The Lieb–Thirring kinetic energy inequality and its dual

1. Conventions and statement

Space is three-dimensional. Energies are divided by ħ²/2m, so that the kinetic energy operator of one particle is −Δ and an energy has the dimension of an inverse squared length. We write (y)₊ = max(y, 0), and θ is the unit step function. Integrals over r or k without limits run over all space.

A particle has the coordinate ξ = (r, σ), with q spin states σ = 1, …, q. Let Ψ(ξ₁, …, ξ_N) be normalised and antisymmetric, with finite kinetic energy T = ⟨Ψ, Σ_i (−Δ_i) Ψ⟩. Let ρ(r) be its particle density, summed over spin, so that ∫ρ d³r = N. The kinetic energy inequality states that

T ≥ K q^(−2/3) ∫ ρ^(5/3) d³r,   (1)

with a constant K > 0 that is independent of N, q and Ψ.

The dual inequality concerns one spinless particle with the Hamiltonian H = −Δ + U. The potential U is real, its positive part is locally integrable, and its attractive part V = U₋ = (−U)₊ has a finite integral of V^(5/2). H is defined by its quadratic form, which the Hölder and Sobolev inequalities then bound from below; its eigenfunctions have finite kinetic energy. If E₁ ≤ E₂ ≤ … are the negative eigenvalues, repeated according to multiplicity, then

S = Σ_j |E_j| ≤ L ∫ V^(5/2) d³r,   (2)

with a constant L that is independent of U.

Two semiclassical constants serve as references. A uniform gas that fills the sphere |k| < k_F has the density ρ = q k_F³/(6π²) and the kinetic energy density (3/5)k_F²ρ = K_TF q^(−2/3) ρ^(5/3). The phase-space counterpart of S, per unit volume, is ∫(V − k²)₊ d³k/(2π)³ = L_cl V^(5/2). These relations give

K_TF = (3/5)(6π²)^(2/3) = 9.116,   L_cl = 1/(15π²) = 0.006755.   (3)

We shall show that (1) and (2) are equivalent, and then prove them twice. The first derivation starts from (1) and gives K = (3/7)K_TF. The second starts from (2) and gives K = (4π)^(−2/3) K_TF.

Antisymmetry enters through the one-particle density matrix γ. Its kernel γ(ξ, ξ′) is N times the product Ψ(ξ, ξ₂, …)Ψ*(ξ′, ξ₂, …), integrated and summed over the coordinates of the other N − 1 particles. It is a nonnegative operator of trace N, so it has orthonormal eigenfunctions φ_a with eigenvalues λ_a ≥ 0, and

ρ(r) = Σ_a λ_a Σ_σ |φ_a(r, σ)|²,   T = Σ_a λ_a Σ_σ ∫ |∇φ_a(r, σ)|² d³r.   (4)

Let c annihilate a particle in any normalised one-particle state φ. Then ⟨φ, γφ⟩ = ‖cΨ‖². The anticommutation relation c†c + cc† = 1 gives ‖cΨ‖² + ‖c†Ψ‖² = 1, and therefore

0 ≤ ⟨φ, γφ⟩ ≤ 1,   in particular 0 ≤ λ_a ≤ 1.   (5)

2. Legendre duality

The powers 5/3 and 5/2 are conjugate, since 3/5 + 2/5 = 1. For a constant A > 0 and given V ≥ 0, the concave function Vρ − Aρ^(5/3) is stationary at ρ = ((3/5)V/A)^(3/2). For given ρ ≥ 0, the concave function Vρ − AV^(5/2) is stationary at V = ((2/5)ρ/A)^(2/3). Inserting these points gives the two Legendre transforms

max over ρ ≥ 0 of [Vρ − Aρ^(5/3)] = (2/5)(3/5)^(3/2) A^(−3/2) V^(5/2),   (6)

max over V ≥ 0 of [Vρ − AV^(5/2)] = (3/5)(2/5)^(2/3) A^(−2/3) ρ^(5/3).   (7)

From (1) to (2). Take orthonormal eigenfunctions of H for the lowest M negative eigenvalues, occupy each with all q spin states, and form the Slater determinant of these N = qM orbitals. Its kinetic and potential energies add up to the sum of the occupied levels. Using (1) and U ≥ −V, and then (6) at every point with A = Kq^(−2/3), we find

−q Σ_(j≤M) |E_j| = T + ∫Uρ d³r
≥ −∫ [Vρ − Kq^(−2/3) ρ^(5/3)] d³r
≥ −q (2/5)(3/5)^(3/2) K^(−3/2) ∫V^(5/2) d³r.

The factor q cancels. The last integral does not depend on M, so M may increase until all negative eigenvalues are included. This proves (2) with L = (2/5)(3/5)^(3/2) K^(−3/2).

From (2) to (1). Take U = −V, with V ≥ 0 bounded and zero outside a bounded set. By Weyl's theorem the essential spectrum of H is [0, ∞), so the negative spectrum consists of isolated eigenvalues of finite multiplicity, with orthonormal eigenfunctions u_j. Dropping the nonnegative part of the spectrum gives the operator inequality H ≥ −Σ_j |E_j| |u_j⟩⟨u_j|. Each u_j combines with q spin states, and by (5) each of these q states has an occupation of at most 1. Hence, for any antisymmetric Ψ,

T − ∫Vρ d³r = Tr(γH) ≥ −qS ≥ −qL ∫V^(5/2) d³r,

or

T ≥ ∫ [Vρ − qL V^(5/2)] d³r.

The potential is still at our disposal. Let D be a bounded set on which ρ is bounded. Choose V = ((2/5)ρ/(qL))^(2/3) in D and V = 0 elsewhere. By (7) with A = qL,

T ≥ (3/5)(2/5)^(2/3) (qL)^(−2/3) ∫_D ρ^(5/3) d³r.

Let D run through an increasing sequence of such sets that exhausts space up to a set of measure zero. Monotone convergence gives (1) with K = (3/5)(2/5)^(2/3) L^(−2/3).

The two maps between the constants are inverse to each other, and they carry K_TF and L_cl into each other. They can therefore be written as one relation,

L/L_cl = (K_TF/K)^(3/2).   (8)

In particular, the largest admissible K and the smallest admissible L obey (8). The second half of the proof used (2) for bounded attractive potentials of compact support, whereas the first half delivers (2) for the whole class of Section 1. A proof of (2) for the smaller class therefore suffices.

3. First derivation: Rumin's momentum splitting

Step 1: kinetic energy as an integral over cutoffs. Define the Fourier transform in each spin component by

F_a(k, σ) = (2π)^(−3/2) ∫ exp(−ik·r) φ_a(r, σ) d³r.

For each ε > 0 split the orbital as φ_a = φ_a^low + φ_a^high, where the first part contains the wave vectors with k² < ε and the second those with k² ≥ ε. Let ρ_low(r; ε) and ρ_high(r; ε) be the densities formed from these parts as in (4), with the same weights λ_a.

Insert the identity k² = ∫₀^∞ θ(k² − ε) dε into the momentum form of the kinetic energy. All terms are nonnegative, so sums and integrals may be interchanged, and Plancherel's theorem gives

T = Σ_a λ_a Σ_σ ∫ k² |F_a(k, σ)|² d³k
= ∫₀^∞ dε Σ_a λ_a Σ_σ ∫ θ(k² − ε) |F_a(k, σ)|² d³k
= ∫ d³r ∫₀^∞ ρ_high(r; ε) dε.   (9)

A lower bound on ρ_high at each point will thus bound T from below.

Step 2: an upper bound on the low-momentum density. By Fourier inversion,

φ_a^low(r, σ) = (2π)^(−3/2) ∫ θ(ε − k²) exp(ik·r) F_a(k, σ) d³k = ⟨g, φ_a⟩.

Here g is the one-particle function whose Fourier transform is (2π)^(−3/2) θ(ε − k²) exp(−ik·r) in the spin component σ and zero in the others. It depends on r, σ and ε, but not on a. Its squared norm is the volume of a sphere of radius √ε divided by (2π)³:

‖g‖² = ε^(3/2)/(6π²).

The bound λ_a ≤ 1 and Bessel's inequality for the orthonormal φ_a give

Σ_a λ_a |⟨g, φ_a⟩|² ≤ Σ_a |⟨g, φ_a⟩|² ≤ ‖g‖².

Summing over the q spin states, we obtain

ρ_low(r; ε) ≤ q ε^(3/2)/(6π²).   (10)

At every point, and for any N, the low-momentum density is at most the density of a uniform gas with Fermi energy ε.

Step 3: a lower bound on the high-momentum density. At fixed r, regard the numbers √λ_a φ_a(r, σ) as the components of a vector with the index (a, σ). Its length is √ρ. It is the sum of two vectors of lengths √ρ_low and √ρ_high, so the triangle inequality gives √ρ ≤ √ρ_low + √ρ_high. Define the local Fermi energy

ε_F(r) = (6π²ρ(r)/q)^(2/3).

Where ρ > 0, the right side of (10) equals ρ(ε/ε_F)^(3/2), and therefore

ρ_high(r; ε) ≥ ρ(r) [(1 − (ε/ε_F)^(3/4))₊]².   (11)

Step 4: integration over the cutoff. The right side of (11) vanishes for ε > ε_F. With t = ε/ε_F,

∫₀^∞ ρ_high dε ≥ ρ ε_F ∫₀¹ (1 − t^(3/4))² dt = ρ ε_F (1 − 8/7 + 2/5) = (9/35) ρ ε_F.

Points with ρ = 0 contribute a nonnegative amount to (9). Integration over r now gives (1) with the constant

K_R = (9/35)(6π²)^(2/3) = (3/7) K_TF = 3.907.   (12)

By (8), the dual inequality (2) holds with

L_R = (7/3)^(3/2) L_cl = 3.564 L_cl = 0.02408.   (13)

4. Second derivation: Birman–Schwinger counting

This derivation bounds the number of levels below each energy and adds up the result. By Section 2 we may take U = −V, with V ≥ 0 bounded and of compact support.

Step 1: the eigenvalue sum as an integral over a counting function. Let M(ε) be the number of eigenvalues of −Δ − V below −ε. Since |E_j| = ∫₀^∞ θ(|E_j| − ε) dε,

S = ∫₀^∞ M(ε) dε.   (14)

Step 2: from bound states to a bounded operator. Let W ≥ 0 be any bounded function of compact support, and let κ > 0. Suppose that −Δ − W has M_W eigenvalues below −κ². Every nonzero u in the span of their eigenfunctions satisfies

⟨u, (−Δ + κ²) u⟩ < ⟨u, W u⟩.

Introduce the positive operator R = (−Δ + κ²)^(−1/2) and put u = Rv. This is a one-to-one substitution, because u has finite kinetic energy. The inequality becomes

⟨v, v⟩ < ⟨v, B v⟩,   with B = R W R,

on a space of dimension M_W. The operator B is nonnegative, and Step 3 shows that Tr B² is finite, so that B is compact. By the min–max principle, B has at least M_W eigenvalues greater than 1. Each of them contributes more than 1 to the trace of B², and the remaining eigenvalues contribute nonnegative amounts. Hence

M_W ≤ Tr B².   (15)

Step 3: evaluation of the trace. Write B = C†C with C = W^(1/2) R. The operators C†C and CC† have the same nonzero eigenvalues, and CC† = W^(1/2) R² W^(1/2). The kernel of R² = (−Δ + κ²)^(−1) is G(r − r′), where

G(r) = exp(−κ|r|)/(4π|r|).

Indeed, the angular integration gives ∫ exp(−ik·r) G(r) d³r = (1/k) ∫₀^∞ exp(−κr) sin(kr) dr = 1/(k² + κ²). The trace of the square of a self-adjoint integral operator is the integral of the squared modulus of its kernel, so

Tr B² = ∬ W(r) G(r − r′)² W(r′) d³r d³r′.

Now use W(r)W(r′) ≤ [W(r)² + W(r′)²]/2. The two terms contribute equally, and in each of them one integration acts on G² alone:

∫ G² d³r = (1/(4π)) ∫₀^∞ exp(−2κr) dr = 1/(8πκ).

The trace is therefore finite, and (15) becomes

M_W ≤ (1/(8πκ)) ∫ W² d³r.   (16)

Step 4: shifting the potential. With W = V and κ = √ε, the right side of (16) falls off as ε^(−1/2), which is not integrable at infinity in (14). We therefore assign part of ε to the potential. Fix s with 0 < s < 1 and put

W = (V − (1 − s)ε)₊,   κ² = sε.

This W is bounded and has compact support. Since V − (1 − s)ε ≤ W,

−Δ − V + ε ≥ −Δ − W + κ².

By the min–max principle, the operator on the left has no more negative eigenvalues than the one on the right. Thus M(ε) ≤ M_W, and (16) gives

M(ε) ≤ (1/(8π√(sε))) ∫ [(V − (1 − s)ε)₊]² d³r.   (17)

Step 5: integration over the energy. Insert (17) into (14) and interchange the integrations, as the nonnegative integrand permits. At a point with V > 0 the energy integral ends at ε = V/(1 − s). With ε = Vt/(1 − s),

∫₀^∞ ε^(−1/2) [(V − (1 − s)ε)₊]² dε = V^(5/2) (1 − s)^(−1/2) ∫₀¹ t^(−1/2) (1 − t)² dt.

The last integral is 2 − 4/3 + 2/5 = 16/15. Consequently

S ≤ [2/(15π√(s(1 − s)))] ∫ V^(5/2) d³r.

The product s(1 − s) is largest at s = 1/2. This choice gives (2) with

L_B = 4/(15π) = 4π L_cl = 0.08488.   (18)

By Section 2, the kinetic energy inequality follows with

K_B = (3/5)(3π/2)^(2/3) = (4π)^(−2/3) K_TF = 0.185 K_TF = 1.686,   (19)

and from it (2) follows with L_B for the whole class of potentials of Section 1. The two derivations establish the same pair of inequalities. The first gives the stronger constant, since K_R/K_B = 2.32.

5. Limits on the best constants

Any particular potential sets a lower limit on L. Take U = b²r² − V₀, with b > 0 and V₀ = (2J + 3)b for a positive integer J. The levels of this oscillator are (2ν + 3)b − V₀ = −2b(J − ν), with ν = 0, 1, … and degeneracy (ν + 1)(ν + 2)/2. The negative ones have ν ≤ J − 1, and their sum is

S = b Σ_ν (J − ν)(ν + 1)(ν + 2) = b J(J + 1)(J + 2)(J + 3)/12.

The attractive part of U occupies the ball r < √V₀/b, and

L_cl ∫ V^(5/2) d³r = L_cl (4πV₀⁴/b³) ∫₀¹ t² (1 − t²)^(5/2) dt = b (J + 3/2)⁴/12.

Inequality (2) therefore requires

L/L_cl ≥ J(J + 1)(J + 2)(J + 3)/(J + 3/2)⁴

for every J. The right side tends to 1 as J → ∞, so L ≥ L_cl, and by (8) K ≤ K_TF. Together with (12) and (13), this encloses the best constants:

(3/7) K_TF ≤ K_best ≤ K_TF,   L_cl ≤ L_best ≤ (7/3)^(3/2) L_cl.   (20)

6. A nearly uniform gas in a model metal line

In this section the factor ħ²/2m is restored. Suppose that the density vanishes outside a region of volume Ω, and let n = N/Ω be its mean value. Hölder's inequality gives N ≤ (∫ρ^(5/3) d³r)^(3/5) Ω^(2/5). The ratio

η = (∫ρ^(5/3) d³r)/(N n^(2/3))

is therefore at least 1, and it equals 1 for a uniform density. With E_F = (ħ²/2m)(6π²n/q)^(2/3), inequality (1) reads

T/N ≥ (K/K_TF) (3/5) η E_F.   (21)

For K = K_R it implies T/N ≥ (9/35)E_F for every antisymmetric state confined to the region, whatever the interaction between the particles.

As a model of a segment of a metal wiring line, take a cube with hard walls and an assumed edge ℓ = 4 nm. Its electrons have q = 2, and their mass is assumed to be the free-electron mass. Consider the Slater determinant in which both spin states are occupied in all orbitals

(2/ℓ)^(3/2) sin(πj₁x/ℓ) sin(πj₂y/ℓ) sin(πj₃z/ℓ),   1 ≤ j₁, j₂, j₃ ≤ P,

with the assumed value P = 10. The orbitals are continued by zero outside the cube and have finite kinetic energy. The model contains N = qP³ = 2000 electrons, so that n = 3.12 × 10²² cm⁻³ and E_F = 3.62 eV. Any state of these electrons in the cube has a kinetic energy of at least (9/35)E_F = 0.930 eV per electron.

For the chosen determinant, the mean of j² over 1, …, P is (P + 1)(2P + 1)/6, and the three directions together give

T/N = (ħ²/2m)(π/ℓ)² (P + 1)(2P + 1)/2.

The density factorises as ρ = (q/ℓ³) f(x/ℓ) f(y/ℓ) f(z/ℓ), where f(t) = 2 Σ_j sin²(πjt) and j runs from 1 to P. Hence

η = [∫₀¹ (f(t)/P)^(5/3) dt]³ = 1.10.

The energies per electron in this model state are:

Kinetic energy T/N: 2.71 eV
Thomas–Fermi expression (3/5)ηE_F: 2.38 eV
Lower bound (21) with K_R: 1.02 eV
Lower bound (21) with K_B: 0.440 eV

Both bounds lie below T/N. They depend on the state through ρ alone, so they also hold for every correlated state with the same density.

7. What each route assumes

Common premises. Both routes use the kinetic operator −Δ on all of three-dimensional space, a finite number q of spin states, and a finite kinetic energy. Neither requires Ψ to be a determinant or an eigenstate of any Hamiltonian. The state enters through (4) and (5), and (5) is preserved under convex combinations of density matrices. Inequality (1) therefore holds for statistical mixtures of antisymmetric states as well.

If (5) is replaced by the weaker condition λ_a ≤ w, either argument applies to γ/w and gives (1) with qw in place of q. For a state without antisymmetry, the trace of γ still permits the choice w = N. The resulting factor N^(−2/3) cannot be removed for such states: if all N particles occupy one orbital, T grows as N, while ∫ρ^(5/3) d³r grows as N^(5/3). The Pauli bound (5) is thus what makes K independent of N.

The momentum-splitting route. This route involves no potential and no theory of bound states. Its tools are Plancherel's theorem, Bessel's inequality and the triangle inequality. It uses the Pauli bound once, in (10), together with the fact that the free states below the energy ε have a density that is bounded uniformly in r.

Its factor 3/7 arises in Step 3. The density is ρ_low + ρ_high plus a cross term, which integrates to zero over space but need not vanish at a given point. Without the cross term, (10) would give ρ_high ≥ ρ(1 − t^(3/2)), whose integral over 0 < t < 1 is (3/5)ρ, and the result would be K_TF. The triangle inequality allows for the cross term and replaces 3/5 by 9/35.

Step 3 gives the lower bound (11) on ρ_high/ρ, which is plotted against t = ε/ε_F together with the expression 1 − t^(3/2) obtained without the cross term; in these variables neither curve depends on N or q. The curves meet at t = 0 and t = 1, but in between the bound lies lower, with 0.164 against 0.646 at t = 1/2. The areas under them are 9/35 and 3/5, and their ratio is K_R/K_TF = 3/7.

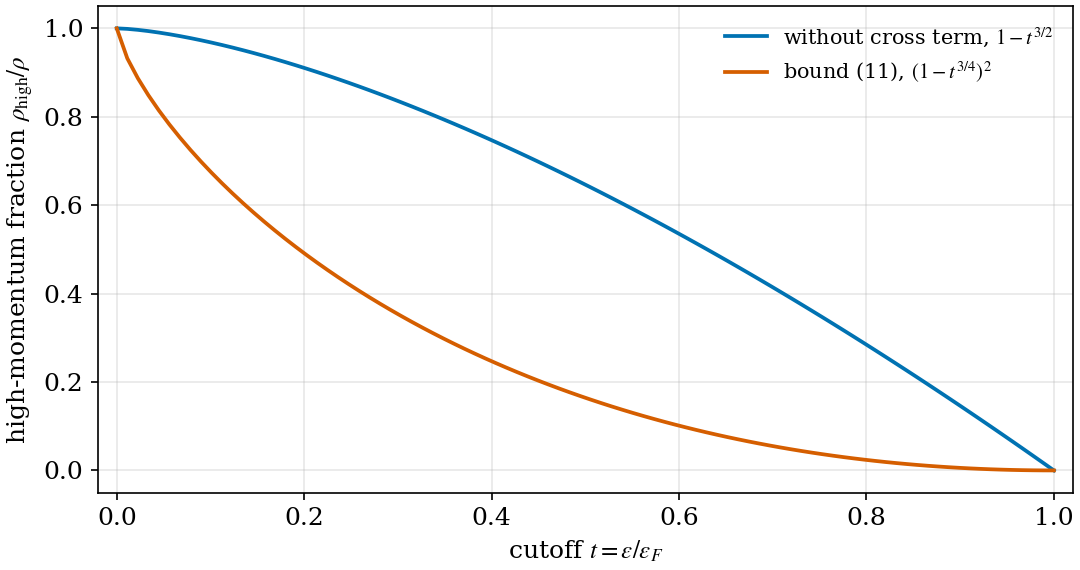

The dimension enters through the volume of the momentum sphere. In d dimensions the right side of (10) is proportional to ε^(d/2), and the integral of Step 4 becomes

∫₀¹ (1 − t^(d/4))² dt = d²/((d + 2)(d + 4)).

The uniform gas has the factor d/(d + 2) in its place. For every d ≥ 1 the same steps therefore bound T from below by d/(d + 4) times the Thomas–Fermi expression, which is proportional to q^(−2/d) times the integral of ρ^(1+2/d).

The Birman–Schwinger route. Up to (18), this route concerns one spinless particle and makes no use of statistics. Antisymmetry and q enter afterwards, through the duality of Section 2. The route needs Weyl's theorem, the min–max principle and a square-integrable Green function. It contains three estimates: the count of eigenvalues above 1 is replaced by a sum of squares, W(r)W(r′) is replaced by the mean of the two squares, and V − (1 − s)ε is replaced by its positive part.

The use of Tr B² restricts the dimension. By Plancherel's theorem, the integral of G² in d dimensions is proportional to the integral of (k² + κ²)^(−2) over momentum space. This converges for d < 4 and then scales as κ^(d−4). The energy integral of Step 5 consequently contains ε^((d−4)/2), which is integrable at ε = 0 for d > 2. The second derivation, in the form given, thus requires 2 < d < 4, that is, d = 3.